# Two steps, one error, different cures

The displacement scan for the two-atom model chain is done: eight cells, central differences, acoustic sum rule imposed, and an independent random error of 0.001 eV/Å on every force. I want to know which error of the optical phonon at $\Gamma$ deserves attention at which step $h$. Noise is the scatter passed on by the forces; bias is the shift from quartic anharmonicity, since the central difference has already removed the cubic part.

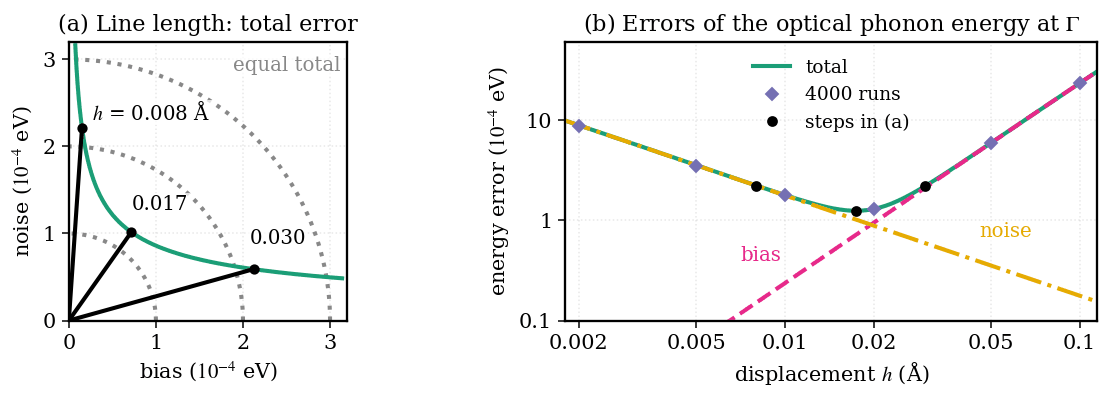

In (a), the lines for 0.008 and 0.030 Å point in very different directions, yet the dotted arcs give them almost the same length. So the total error alone can't tell me what to fix.

How fast does one error take over from the other? Noise falls as $1/h$ because the force signal shrinks while its error doesn't. Bias grows as $h^2$. Their ratio should therefore go as

$$\frac{\text{bias}}{\text{noise}}=\left(\frac{h}{h_\times}\right)^3,$$

where $h_\times$ is the step at which the dashed and dash-dotted lines cross in (b). I read it as just under 0.02 Å, say 0.0195 Å.

Test at 0.030 Å:

- from the crossing in (b): $(0.030/0.0195)^3\approx3.6$
- from the end of the line in (a): $2.1/0.6=3.5$

Good enough for readings by eye. The cube holds.

Now the useful range. The errors add in quadrature, so one that is a third of the other raises the total by only $\sqrt{1+1/9}-1\approx5\%$. I'll call that negligible. A ratio of three needs a change in $h$ of only $3^{1/3}\approx1.44$, which gives:

- **below about 0.014 Å:** noise alone matters
- **0.014 to 0.028 Å:** both count
- **above about 0.028 Å:** bias alone matters

The mixed zone spans just a factor of two in $h$. In (b) it is the rounded bottom of the solid curve; outside it, the curve practically lies on one of the two straight lines.

What would better forces buy? Halve the force noise at 0.030 Å and the total goes from $\sqrt{2.1^2+0.6^2}\approx2.18$ to $\sqrt{2.1^2+0.3^2}\approx2.12$, in units of $10^{-4}$ eV. That's a gain of 3% for all the extra convergence. At the other long line in (a), the same effort nearly halves the error.

For scale, the phonon energy is 0.0708 eV, or 708 in the units of the plot. The rightmost diamond, at about 23, is thus an error of 3%, and the bottom of the curve is below 0.2%.

These limits belong to this mode and this force noise. Since $h_\times\propto\sigma^{1/3}$, with $\sigma$ the force noise, forces eight times cleaner would move the whole mixed zone down by a factor of two. So: locate the crossing first, then decide whether to spend time on the forces or change the step.